Spin delivery and fan-out in an all-spin interconnect

Statement

An all-spin interconnect carries a signal as a spin current from an injector, through a non-magnetic channel, to a receiver that absorbs spin. Let a fixed spin current I_s enter one end of a uniform diffusive channel with spin diffusion length λ, and let an ideal spin sink terminate the channel at distance L. With the reduced length ℓ = L/λ, the sink receives in the steady state

I_L = I_s / cosh ℓ.  (1)

Let N identical branches start at the injector, each of length L and each ending in its own ideal sink, and let I_s be the total injected spin current. Each sink then receives

I_b = I_s / (N cosh ℓ).  (2)

The number N is the fan-out. If a receiver needs a spin current of at least I_c, all N receivers are served when

N cosh ℓ ≤ I_s / I_c.  (3)

These results hold under premises P1 to P6 below.

Conventions

The coordinate x runs along a channel from the injector at x = 0 to the sink at x = L. The elementary charge e is positive. Electrons with spin up and spin down along a chosen axis have electrochemical potentials μ↑ and μ↓ (energies), sheet densities n↑ and n↓, and particle fluxes per unit width j↑ and j↓, counted positive toward increasing x. For a strip of width W, the spin voltage V and the spin current I are defined by

V = (μ↑ − μ↓)/(2e),  I = eW(j↑ − j↓).

The spin current is thus measured in amperes, and the flow of spin angular momentum that it represents is ħI/(2e). The axis is oriented so that I_s is positive. The equations below are linear, so the opposite logic state, with injection −I_s, has the same magnitudes and reversed signs.

Premises

P1. The channel is a non-magnetic strip in which electrons move by diffusion. Densities and potentials are uniform across its width. The sheet conductance σ and the thermodynamic density of states ν (the change of sheet density per unit change of chemical potential) are constant along the strip, and each spin direction contributes half of each.

P2. The response is linear and the state is steady. All spin polarisation lies along the chosen axis, and no field acts that would rotate it.

P3. The excess spin density n↑ − n↓ relaxes at the rate (n↑ − n↓)/τ, with a constant spin relaxation time τ.

P4. The injector supplies the spin current I_s whatever the spin voltage at x = 0. The channel, or the set of branches, is the sole outlet for this current.

P5. Each sink is ideal: it holds the spin voltage at its contact at zero and absorbs the spin current that arrives there.

P6. A node at which strips meet is treated as a point. The spin voltage is the same in all strips at the node, and no spin relaxes in the node itself.

Derivation

Step 1. The transport equation.

By P1 and P2, each spin direction carries a flux proportional to the gradient of its own electrochemical potential, with conductance σ/2:

j↑ = −(σ/(2e²)) dμ↑/dx,  j↓ = −(σ/(2e²)) dμ↓/dx.

Subtract the second relation from the first, multiply by eW and use the definitions of V and I. This gives

I = −σW dV/dx.  (4)

The mean of the two potentials, which drives the charge current, has cancelled because the two conductances are equal.

Step 2. The continuity equation.

The electrostatic potential shifts the energies of both spin directions equally and drops out of the density difference. In linear response, therefore,

n↑ − n↓ = (ν/2)(μ↑ − μ↓) = νeV.

In the steady state, the spin current entering a slice of length dx exceeds the current leaving it by the amount that relaxes in the area W dx. By P3,

dI/dx = −eW(n↑ − n↓)/τ = −(e²νW/τ) V.  (5)

Step 3. The diffusion length and the spin resistance.

The Einstein relation gives the diffusion constant as D = σ/(e²ν). Define the spin diffusion length and the spin resistance of the strip by

λ = √(Dτ),  R_λ = λ/(σW).

The quantity R_λ is the ordinary resistance of a piece of strip of length λ. The coefficient in (4) is σW = λ/R_λ, and the coefficient in (5) is e²νW/τ = σW/λ² = 1/(R_λλ). The two equations become

dV/dx = −(R_λ/λ) I,  dI/dx = −V/(R_λλ).  (6)

Differentiating the first and inserting the second gives the spin diffusion equation, d²V/dx² = V/λ².

Step 4. The general solution.

Let V_L and I_L be the values at x = L, and put u = (L − x)/λ. Then

V(x) = V_L cosh u + R_λI_L sinh u,
I(x) = I_L cosh u + (V_L/R_λ) sinh u.  (7)

Since du/dx = −1/λ, differentiating the first line gives −R_λ/λ times the second, and differentiating the second gives −1/(R_λλ) times the first. Hence (7) satisfies (6), and at u = 0 it takes the prescribed values. A linear first-order system with constant coefficients has a unique solution for given values at one point, so every solution has the form (7).

Step 5. One channel with an ideal sink.

P5 sets V_L = 0, so that I(x) = I_L cosh u. At the injector u = ℓ, and P4 requires I(0) = I_s. Thus I_s = I_L cosh ℓ, which proves (1). The profiles along the channel are

I(x) = I_s cosh u / cosh ℓ,  V(x) = R_λI_s sinh u / cosh ℓ.  (8)

The delivered fraction 1/cosh ℓ depends on σ and W through no factor other than λ: the spin resistance has cancelled. It does set the spin voltage at the injector, through the input resistance

R_in = V(0)/I(0) = R_λ tanh ℓ.  (9)

The current that fails to arrive is accounted for by relaxation. By (6) the loss per unit length is V/(R_λλ), and integrating it from 0 to L with (8) gives

∫ V dx/(R_λλ) = I_s (cosh ℓ − 1)/cosh ℓ = I_s − I_L.  (10)

For small ℓ the lost fraction is ℓ²/2 to leading order.

Step 6. Comparison with an unterminated channel.

In a semi-infinite strip without a sink, the bounded solution of (6) is I = I_s exp(−x/λ), with V = R_λI. Its input resistance is R_λ, and the current passing x = L is I_s exp(−ℓ). The current (1) exceeds this by the factor

exp(ℓ)/cosh ℓ = 2/[1 + exp(−2ℓ)],

which rises from 1 at ℓ = 0 toward 2 for large ℓ. The reason follows from (8): at each point between injector and sink, the spin voltage is lower than in the semi-infinite strip by R_λI_s exp(−ℓ) cosh(x/λ)/cosh ℓ. Less excess spin is stored along the way, and so less relaxes.

Step 7. Fan-out at the injector.

Let N identical branches meet at the injector. By P6 they share one spin voltage V₀ there. Each ends in an ideal sink, so by (9) each draws the current V₀/(R_λ tanh ℓ). The branch currents are therefore equal, and by P4 and P6 they add up to I_s. Each branch takes in I_s/N, and

V₀ = (I_s/N) R_λ tanh ℓ.  (11)

Applying (1) to one branch with the input I_s/N proves (2).

The N sinks together receive I_s/cosh ℓ, the same as the sink of a single channel. The area in which spin relaxes is N times larger, but the spin voltage at each point is N times smaller, so the total loss (10) is unchanged.

Eliminating I_s between (2) and (11) gives

I_b = V₀/(R_λ sinh ℓ).  (12)

If V₀ were held fixed, the current per sink would be independent of N, and the injector would have to supply a total current proportional to N. The factor 1/N in (2) thus expresses the fixed total current of P4.

Step 8. The fan-out and length limits.

Inserting (2) into the requirement I_b ≥ I_c gives (3). At a given length, the largest fan-out is

N_max = ⌊I_s/(I_c cosh ℓ)⌋,  (13)

where ⌊ ⌋ denotes the integer part. Since cosh ℓ increases with ℓ from the value 1, the greatest length at a given fan-out is

L_max = λ arcosh[I_s/(N I_c)],  (14)

provided that I_s ≥ N I_c. If I_s is below N I_c, no length satisfies (3).

Dependence on the boundary conditions

The general solution (7) also gives the delivery when one condition is changed and the others are kept.

(a) Sinks of finite resistance. Replace P5 by V_L = R_d I_L, with the same spin resistance R_d ≥ 0 at every sink. The branches remain identical and each takes in I_s/N. The second line of (7) at u = ℓ then gives

I_b = I_s / {N [cosh ℓ + (R_d/R_λ) sinh ℓ]}.  (15)

This is (2) divided by 1 + (R_d/R_λ) tanh ℓ. At fixed I_s, the delivered current is therefore close to that for ideal sinks when (R_d/R_λ) tanh ℓ is small compared with 1.

(b) A second outlet at the injector. Relax P4 so that a current V₀/R_p escapes through a parallel spin resistance R_p. The balance at the node is I_s = N I_b cosh ℓ + V₀/R_p. Inserting V₀ from (12) gives

I_b = I_s / [N cosh ℓ + (R_λ/R_p) sinh ℓ].  (16)

By Step 6, a semi-infinite strip of the same kind extending behind the injector has R_p = R_λ. For N = 1, (16) then reduces to I_s exp(−ℓ). Injection at the end of the channel is thus a condition of (1).

(c) Branching away from the injector. Let one trunk of length aλ feed N branches of length bλ, with a + b = ℓ and with the same R_λ in the trunk and in each branch. By (9) and P6, the branches load the trunk with the resistance R_λ tanh(b)/N. Equation (15), applied to the trunk as a single channel with this load, gives the current reaching the node as I_s/[cosh a + sinh a tanh(b)/N]. By (2), each sink receives the fraction 1/(N cosh b) of it. With the addition theorem for cosh(a + b),

I_b = I_s / (N cosh a cosh b + sinh a sinh b)
  = I_s / [N cosh ℓ − (N − 1) sinh a sinh b].  (17)

This agrees with (2) when a = 0, b = 0 or N = 1, and exceeds it otherwise. Because sinh a sinh b = [cosh ℓ − cosh(a − b)]/2, the delivery for N > 1 is greatest with the node at the midpoint, a = b, where

I_b = 2I_s / [(N + 1) cosh ℓ + N − 1].  (18)

Numerical illustration

Consider a graphene interconnect of length L = 2 µm with fan-out N = 4, modelled as identical strips that start at the injector and obey P1 to P6. The following parameters are assumed, and the results are those of this model:

diffusion constant D = 250 cm²/s
spin relaxation time τ = 250 ps
sheet resistance 1/σ = 500 Ω
width of each branch W = 0.5 µm
injected spin current I_s = 25 µA
current required by each receiver I_c = 4 µA

Step 3 gives λ = 2.50 µm and R_λ = 2500 Ω. The reduced length is ℓ = 0.800, and cosh ℓ = 1.337.

By (1), a single channel would deliver 18.7 µA, which is 74.8 % of the injected current. With 4 branches, each takes in 6.25 µA, and by (11) the spin voltage at the injector is V₀ = 10.4 mV. By (2), each sink receives

I_b = 4.67 µA,

or 18.7 % of I_s. The remaining 25.2 % of the injected current relaxes in the four branches together.

The delivered current exceeds I_c. The least injection that serves all receivers is N I_c cosh ℓ = 21.4 µA. At the assumed injection, (13) gives N_max = 4, and (14) gives L_max = 2.54 µm for the fan-out of 4.

In the same model, moving the node to the midpoint raises the current per sink to 5.16 µA by (18). Keeping the node at the injector and adding a semi-infinite strip behind it lowers the current to 4.01 µA by (16). Keeping the original layout and giving each sink an assumed spin resistance R_d = 1000 Ω lowers it to 3.69 µA by (15), which is below the current that the receivers require.

How long can the interconnect be in each of these cases before its receivers are no longer served? The plot shows the current per sink against L for the original layout and the three variants, with N = 4, I_s = 25 µA, λ = 2.50 µm and R_λ = 2500 Ω held fixed. All four curves fall from I_s/N = 6.25 µA, and that of the original layout crosses I_c = 4 µA at L_max = 2.54 µm; the midpoint node moves the crossing to a greater length, while the strip behind the injector and the sinks with R_d = 1000 Ω move it to shorter ones.

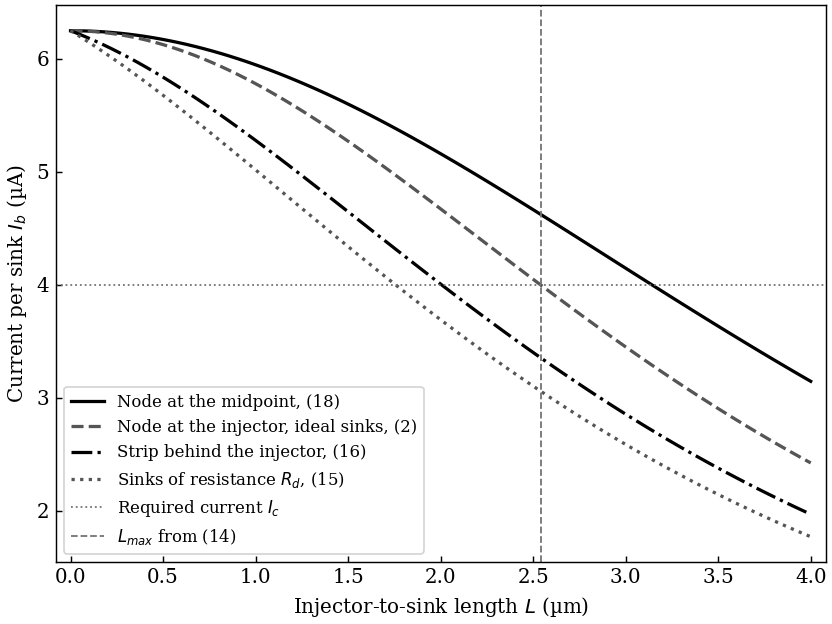

